A hydrogen atom on a surface vibrates against its bond while electrons tunnel into the surface from a tip held at −1.5 V relative to it. Each inelastic electron either leaves one quantum $\hbar\omega$ in the vibration or takes one out. How hot can the current make the bond, and how does the answer change when the metal surface is replaced by silicon? The drawing holds all the data needed, for a model with flat densities of states, sharp Fermi edges and round values for the energies.

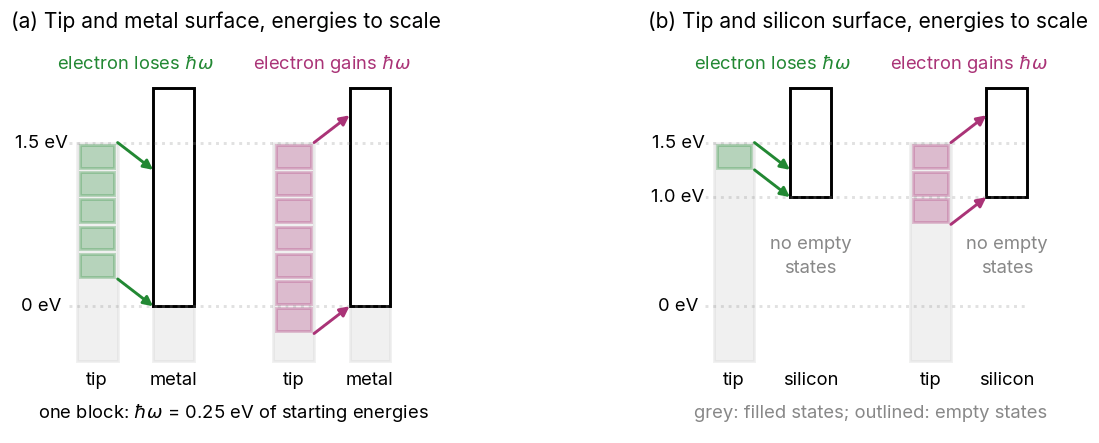

**Problem.** Treat the vibration as a harmonic oscillator that exchanges single quanta with the electrons. The inelastic matrix element does not depend on electron energy. Ignore bond breaking.

1. Find the mean number of quanta $\bar n$ on the metal when only the tunnelling electrons act on the vibration.
2. Repeat for silicon.
3. Compare the populations high on the ladder.
4. Add relaxation into a cold solid.
5. Raise the silicon band edge by one block. What does the current do now?

**Step 1. Green column, panel (a): heating.** An electron that loses $\hbar\omega$ must start in a filled tip state and still end in an empty metal state. The two green arrows mark the limits: the upper one starts at the tip's Fermi level, the lower one just reaches the metal's. Between them fit $n_L=5$ blocks of starting energies. The $0\to1$ rate is $Bn_L$, where $B$ is the rate contributed by one block.

**Step 2. Purple column, panel (a): cooling.** The same matrix element governs $1\to0$, so that rate is $Bn_G$, with $n_G$ the number of purple blocks. Here $n_G=7$. The lowest block lies below 0 eV, where an electron finds no empty metal state at its own energy. The quantum it absorbs opens the channel.

For a harmonic oscillator, upward rates scale as $n+1$ and downward rates as $n$, so

$$\frac{d\bar n}{dt}=B\left[n_L(\bar n+1)-n_G\bar n\right].$$

The steady value under electrons alone, called $\bar n_e$, is

$$\bar n_e=\frac{n_L}{n_G-n_L}=\frac{5}{2}=2.5 .$$

The block rate $B$ has cancelled. More current brings the vibration to this value sooner, but not beyond it.

**Step 3. Panel (b): the band edge.** On silicon the lower arrows must end at the bottom of the outlined box. Count both columns again and compare them with panel (a). Each has lost the same number of blocks, so the difference $n_G-n_L$ is unchanged. This difference sets the damping by electrons, $B(n_G-n_L)$. At equal $B$, the band edge therefore leaves the damping alone and cuts only the excitation. With the new counts,

$$\bar n_e=0.5 .$$

The tip bias is the same in both panels, yet the ceiling has dropped by a factor of five. What matters is the energy from the lowest empty surface state up to the tip's Fermi level. Calling it $W$, the windows give

$$\bar n_e=\frac{W-\hbar\omega}{2\hbar\omega}.$$

**Step 4. Up the ladder.** In the steady state, upward and downward flow balance between neighbouring levels, which gives $P_{n+1}/P_n=n_L/n_G$ for the populations $P_n$. Seven quanta up, this ratio enters to the seventh power:

$$\frac{P_7}{P_0}=\left(\frac{5}{7}\right)^7=0.095\ \text{(metal)},\qquad \frac{P_7}{P_0}=4.6\times10^{-4}\ \text{(silicon)}.$$

A factor of five in the mean has become a factor of about 200 in this population ratio. A process that needs a highly excited bond feels the band edge far more strongly than the average energy does.

**Step 5. The solid takes its share.** Let relaxation into the cold solid have the rate $\gamma$ for $1\to0$, and let $x=Bn_L/\gamma$ measure the excitation. The damping becomes $\gamma+B(n_G-n_L)$, and the steady state can be written as

$$\frac{1}{\bar n}=\frac{1}{x}+\frac{1}{\bar n_e}.$$

The smaller of $x$ and $\bar n_e$ dominates. At $x=0.05$ the metal gives $\bar n=0.049$ and silicon $0.045$, so the ceilings hardly matter. At $x=0.5$ the values are $0.42$ and $0.25$. These comparisons are at equal excitation rate, which need not mean equal current.

**Step 6. One block further.** Redraw panel (b) with the band edge at 1.25 eV. The last green block disappears, while two purple blocks remain. Elastic current still flows, through the 0.25 eV between the band edge and the tip's Fermi level, but no electron can leave a quantum behind and still find an empty state. Within the model, $\bar n_e=0$: the tunnelling current only cools the vibration. At finite temperature, electrons in the thermal tail above the tip's Fermi level restore some excitation, so the sharp-edge count needs $W-\hbar\omega\gg k_BT$. Panel (b) as drawn meets this condition at room temperature, with one green block against $k_BT\approx0.026$ eV.